**The question.** Silver atoms with $j=\tfrac12$ cross a Stern–Gerlach magnet whose axis is $z$, and the port $m=+\tfrac12$ alone stays open. A second magnet then reads $J_x$. How does the spread $\Delta J_x$ of its readings respond when

- (a) the other port is opened instead,
- (b) the field between the magnets is doubled,
- (c) the second magnet is tilted from $x$ towards $z$,
- (d) the atoms are replaced by model atoms of larger $j$ with $m=j$,
- (e) $m$ is then lowered by one?

Premises: both magnets act as ideal projective measurements, and the nuclear spin is left out. The operators obey $[J_x,J_y]=i\hbar J_z$ and its cyclic forms. The states $|j\,m\rangle$ are normalised, with $J^2=\hbar^2j(j+1)$ and $J_z=\hbar m$. The spread is $\Delta A=\sqrt{\langle A^2\rangle-\langle A\rangle^2}$.

## Comments on the result

**At "$\langle J_x\rangle=\langle J_y\rangle=0$".** Both operators are combinations of $J_\pm=J_x\pm iJ_y$. These shift $m$ by one, and states of different $m$ are orthogonal, so both means vanish.

**At "by symmetry $\langle J_x^2\rangle=\langle J_y^2\rangle$".** The symmetry can be written as an operator identity:

$$J_x^2-J_y^2=\tfrac12\left(J_+^2+J_-^2\right).$$

The right side shifts $m$ by two and has zero mean in $|j\,m\rangle$. The two squares therefore share $J^2-J_z^2$ equally:

$$\langle J_x^2\rangle=\langle J_y^2\rangle=\frac{\hbar^2}{2}\left[j(j+1)-m^2\right]\equiv S.$$

Since the means vanish, $\Delta J_x=\Delta J_y=\sqrt S$. For the silver beam $S=\hbar^2/4$ and $\Delta J_x=\hbar/2$.

**At "the uncertainty relation is saturated at $m=\pm j$".** The relation reads $\Delta J_x\,\Delta J_y\ge\tfrac12|\langle[J_x,J_y]\rangle|=\hbar^2|m|/2$. The excess of the left side over the right factorises:

$$S-\frac{\hbar^2|m|}{2}=\frac{\hbar^2}{2}\,(j-|m|)(j+|m|+1).$$

The last factor is positive, so equality requires $|m|=j$. Both silver ports meet this condition.

**At "the vector lies on a cone".** For $j>0$ the model draws a vector of length $\hbar\sqrt{j(j+1)}$ at an angle $\theta$ to $+z$, with

$$\cos\theta=\frac{m}{\sqrt{j(j+1)}}.$$

The smallest angle for given $j$ belongs to $m=j$. There $\cos\theta=\sqrt{j/(j+1)}$, hence $\tan\theta=1/\sqrt j$. The form $\theta\approx1/\sqrt j$ is the limit of large $j$. For silver the cone angle is 54.7°, whereas $1/\sqrt j$ converted to degrees gives 81.0°.

## The five changes

**(a) The other port.** *Reasoning:* $m$ enters $S$ as a square, so reversing its sign leaves the spread alone. The cone turns over, $\theta\to\pi-\theta$.

*Calculation:* lowering $m$ by one changes $S$ by

$$S(m-1)-S(m)=\frac{\hbar^2}{2}\left[m^2-(m-1)^2\right]=\hbar^2\left(m-\tfrac12\right).$$

At $m=\tfrac12$ this is zero. The spread remains $\hbar/2$.

**(b) Twice the field.** Let the field $B$ between the magnets be uniform and point along $+z$. With the magnetic moment $-g\mu_B\mathbf J/\hbar$, the Hamiltonian is $H=\omega J_z$, where $\omega=g\mu_BB/\hbar$.

*Reasoning:* $|j\,m\rangle$ is an eigenstate of $H$ and gains the phase factor $e^{-i\omega mt}$, which cancels in every expectation value. The spread cannot respond.

*Calculation:* in the Heisenberg picture $J_x(t)=J_x\cos\omega t-J_y\sin\omega t$, so the transverse part turns through the angle $\omega t$. Take the assumed values $g=$ 2, $B=$ 0.001 T, a flight path of 0.1 m and a speed of 500 m/s. The model then gives 5600 turns, and 1.12 × 10⁴ turns after the doubling. In both cases $\Delta J_x=\hbar/2$. On the cone, a turn carries a uniform distribution of azimuths into itself.

**(c) A tilted second magnet.** Let its axis make an angle $\alpha$ with $x$ in the $xz$ plane, so that it reads $J_n=J_x\cos\alpha+J_z\sin\alpha$.

*Reasoning:* at $\alpha=\pi/2$ it repeats the first measurement and its reading is certain. The spread must therefore fall from $\hbar/2$ to zero.

*Calculation:* the cross term vanishes, because $\langle J_xJ_z+J_zJ_x\rangle=2\hbar m\langle J_x\rangle=0$. This leaves

$$\langle J_n^2\rangle=S\cos^2\alpha+\hbar^2m^2\sin^2\alpha,\qquad \langle J_n\rangle=\hbar m\sin\alpha,$$

and for $0\le\alpha\le\pi/2$

$$\Delta J_n=\sqrt S\,\cos\alpha.$$

A tilt of $\pi/6$ lowers the spread by 13.4 %, and a tilt of $\pi/3$ lowers it by half. Each silver reading is still $\pm\hbar/2$. What changes is the probability of the upper reading, $(1+\sin\alpha)/2$, which follows from the mean.

**(d) Larger $j$, with $m=j$.** Replace silver by model atoms with an assumed $j=\tfrac92$, and set the second magnet back to $x$.

*Reasoning:* for $m=j$ the bracket $j(j+1)-m^2$ equals $j$. The spread grows as $\sqrt j$ while the mean $\langle J_z\rangle$ grows as $j$. The absolute spread rises, and the spread relative to the mean falls.

*Calculation:*

$$\Delta J_x=\hbar\sqrt{\frac j2},\qquad \frac{\Delta J_x}{\langle J_z\rangle}=\frac1{\sqrt{2j}}.$$

From $j=\tfrac12$ to $j=\tfrac92$ the spread triples, from $\hbar/2$ to $3\hbar/2$, and the ratio drops from 1 to $\tfrac13$. The cone narrows from 54.7° to 25.2°.

**(e) Lower $m$ at fixed $j$.** Keep $j=\tfrac92$ and select $m=\tfrac72$ in place of $\tfrac92$.

*Reasoning:* the total $J^2$ is fixed. What $J_z^2$ gives up goes in equal parts to $J_x^2$ and $J_y^2$, so the spread rises. The uncertainty bound, proportional to $|m|$, falls.

*Calculation:* the step formula in (a) gives an increase of $4\hbar^2$ in $S$, from $9\hbar^2/4$ to $25\hbar^2/4$. Hence $\Delta J_x$ rises from $3\hbar/2$ to $5\hbar/2$. The bound drops from $9\hbar^2/4$ to $7\hbar^2/4$, and the product of spreads is now 3.57 times the bound.

The product of spreads touches the uncertainty bound only at the two ends, $m=\pm j$, and lies above it everywhere in between. Both quantities are plotted against $m$ at fixed $j=\tfrac92$; the dots mark the products at the allowed values of $m$, and the lines between these values only guide the eye.

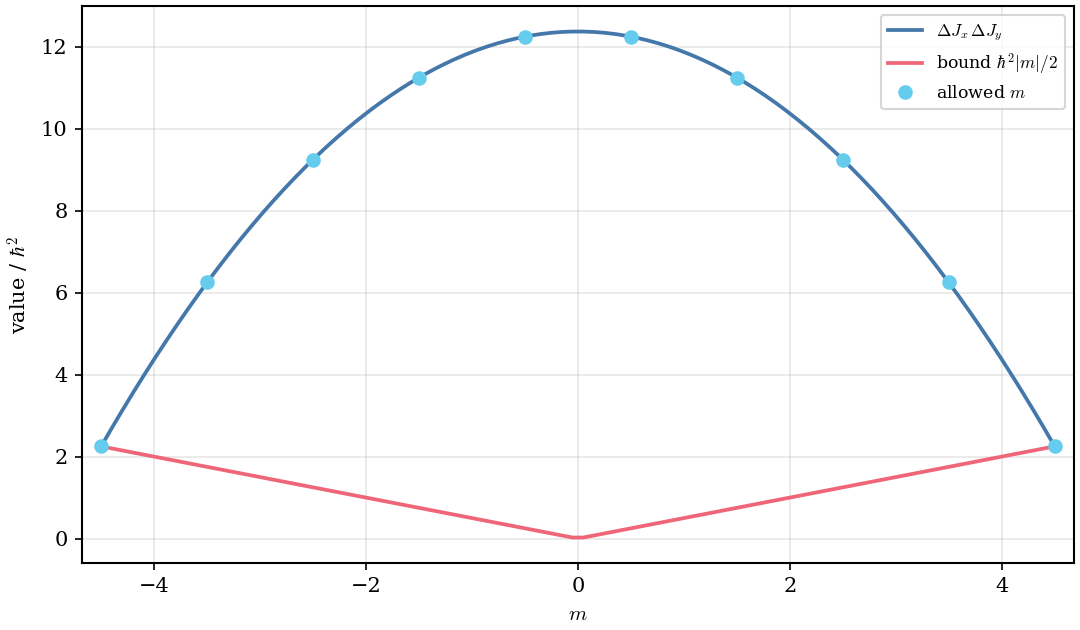

| Change | Spread before | Spread after |
|---|---|---|
| (a) other port | $\hbar/2$ | $\hbar/2$ |
| (b) field doubled | $\hbar/2$ | $\hbar/2$ |
| (c) tilt by $\pi/3$ | $\hbar/2$ | $\hbar/4$ |
| (d) $j=m$ from $\tfrac12$ to $\tfrac92$ | $\hbar/2$ | $3\hbar/2$ |
| (e) $m$ from $\tfrac92$ to $\tfrac72$ | $3\hbar/2$ | $5\hbar/2$ |

## What the cone reproduces

**At "the vector model reproduces the fluctuations".** Give the cone vector a uniformly distributed azimuth $\varphi$. Its $x$ component is $\hbar\sqrt{j(j+1)-m^2}\,\cos\varphi$. The average of $\cos\varphi$ is zero and that of $\cos^2\varphi$ is $\tfrac12$, so the mean and the variance agree with the quantum values.

The fourth moment separates the two descriptions. For silver $J_x^2=\hbar^2/4$ holds as an operator identity, so $\langle J_x^4\rangle=\hbar^4/16$. The average of $\cos^4\varphi$ is $\tfrac38$, and the cone gives

$$\overline{J_x^4}=\frac38\,\hbar^4\left(\frac12\right)^2=\frac{3\hbar^4}{32},$$

which is larger by the factor $\tfrac32$. The cone thus accounts for the spreads in all five changes, but it does not give the distribution of the silver readings: it spreads $J_x$ continuously between $-\hbar/\sqrt2$ and $\hbar/\sqrt2$, where the second magnet finds the two values $\pm\hbar/2$.